Question. A silicon die is bent with its ground face in tension, and its grinding marks are turned 30° from the weakest orientation. How does its strength respond if I (a) turn the marks one degree further, (b) turn them to 45°, (c) turn them to 60°, (d) double the depth of the grinding cracks, (e) cut that depth to a quarter, or (f) make the bending equibiaxial? Each change starts from the original state.

Premises. Strength means the tensile surface stress σ at fracture. Under each mark I place a long, straight crack of depth a, perpendicular to the surface. I take the cracks as isolated and shallow, so each is a two-dimensional edge crack in a linear elastic half-space under uniform stress, without residual stress. The angle θ lies between the stress axis and the crack normal; at θ = 0 the marks run across the stress.

I model the die as isotropic, using the Voigt average of the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). With B = (C₁₁ + 2C₁₂)/3 and μ = (C₁₁ − C₁₂ + 3C₄₄)/5, Poisson's ratio is ν = (3B − 2μ)/(6B + 2μ) = 0.218 and Young's modulus is E = 2μ(1 + ν) = 166 GPa.

I assume a = 500 nm and a fracture energy G_c = 5 J/m², independent of direction and mode mix. I also assume a second flaw family that breaks the die when the largest principal stress reaches σ₂ = 1.5 GPa, whatever the direction. The die strength is the lower of the two families' strengths. All strengths below belong to this model.

Angular law. The crack plane carries a normal stress σ cos²θ and a shear stress of magnitude σ sinθ cosθ. The shear points along the crack front, so it loads mode III. The edge-crack solutions are

K_I = Yσ cos²θ √(πa),   K_III = σ sinθ cosθ √(πa),

with Koiter's factor

Y = exp{−(1/π) ∫₀^∞ ln[1 − t²/sinh²(πt/2)] dt/(1 + t²)} = 1.122.

For advance in the crack's own plane, Irwin's relation with plane strain for mode I gives the energy release rate

G = [(1 − ν²)K_I² + (1 + ν)K_III²]/E = G_c (σ/σ₀)² [cos⁴θ + β sin²θ cos²θ],

where

σ₀ = √[E G_c/((1 − ν²)πa)]/Y = 0.664 GPa,   β = 1/[(1 − ν)Y²] = 1.016.

Since G grows with a, a crack that starts under fixed stress keeps running. The energy criterion G = G_c gives

σ_en = σ₀/{cosθ √[1 + (β − 1) sin²θ]}.

This lies below σ₀/cosθ by at most the fraction 1 − 1/√β = 0.80 %, so I reason with 1/cosθ. The opening criterion requires the mode I term by itself to reach G_c, which gives

σ_op = σ₀/cos²θ.

With q = cos²θ, the bracket in G is βq − (β − 1)q². It increases with q on 0 ≤ q ≤ 1 because 1 < β < 2, so θ = 0 is the weakest orientation under both criteria.

Both laws diverge toward 90°, so the second family takes over. With r = σ₀/σ₂, this happens at q = r, or θ = 48.3°, for opening. For energy it happens at q = 2r²/{β + √[β² − 4(β − 1)r²]}, or θ = 63.9°.

The starting strengths are σ_en = 0.765 GPa and σ_op = 0.885 GPa.

Predictions by reasoning.

(a) Turning further unloads the crack, so strength rises. The logarithmic slopes of 1/cosθ and 1/cos²θ are tanθ and 2 tanθ. I expect gains of 1.0 % for energy and 2.0 % for opening.

(b) Both takeover angles lie beyond 45°, so the cosine ratios apply: factors of about √(3/2) for energy and 3/2 for opening.

(c) The cosine ratios are √3 and 3. Since 60° lies between the takeover angles, I expect about √3 for energy, while the opening strength stops at σ₂.

(d) Both laws scale as 1/√a, so both strengths fall by the factor 1/√2.

(e) The grinding cracks become twice as strong. Both starting strengths exceed σ₂/2, so the die gains less than a factor of 2 and ends at σ₂.

(f) Equibiaxial stress puts the full σ across every crack and no shear along it. The strength drops to σ₀, by factors of about √3/2 for energy and 3/4 for opening.

Calculation. I evaluate the full laws, cap them at σ₂, and compare each with its own starting strength.

Change | Energy: strength in GPa (change) | Opening: strength in GPa (change)
(a) θ = 31° | 0.772 (+1.0 %) | 0.903 (+2.1 %)
(b) θ = 45° | 0.935 (+22.2 %) | 1.327 (+50.0 %)
(c) θ = 60° | 1.319 (+72.5 %) | 1.500 (+69.6 %)
(d) depth 2a | 0.541 (−29.3 %) | 0.626 (−29.3 %)
(e) depth a/4 | 1.500 (+96.2 %) | 1.500 (+69.6 %)
(f) equibiaxial | 0.664 (−13.2 %) | 0.664 (−25.0 %)

The signs and sizes follow the predictions. Doubling the depth cannot separate the criteria, because both respond by the same factor. In (c) the second family brings the two gains within 3.0 percentage points of each other. Change (b) separates them by 27.8 points, and its strength ratios are independent of a and G_c as long as the grinding cracks remain the weaker family.

The plot below shows the die strength against θ under both criteria, for a = 500 nm and G_c = 5 J/m², with the starting angle and those of (b) and (c) marked. Both curves start from σ₀ = 0.664 GPa and end on the plateau σ₂ = 1.5 GPa set by the second family, which the opening curve reaches at 48.3° and the energy curve only at 63.9°. Change (b) lies near the widest gap between the curves, whereas at (c) the opening strength is already capped and the energy strength is catching up.

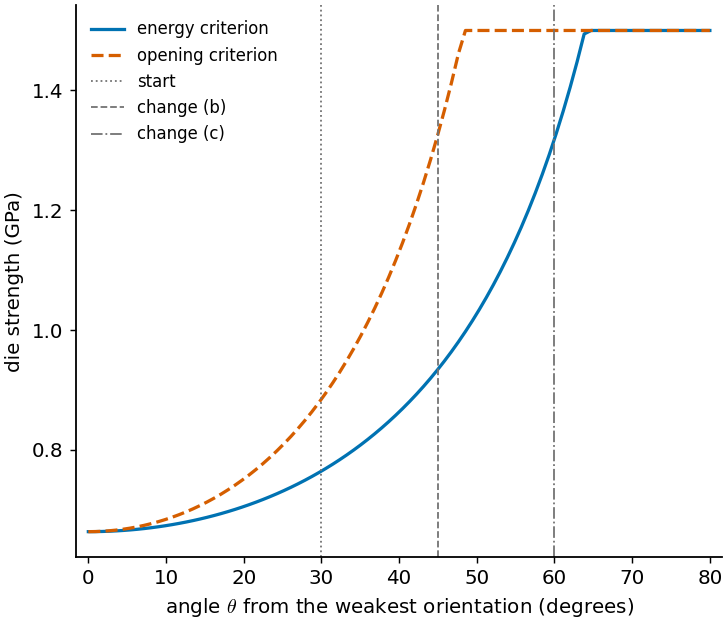

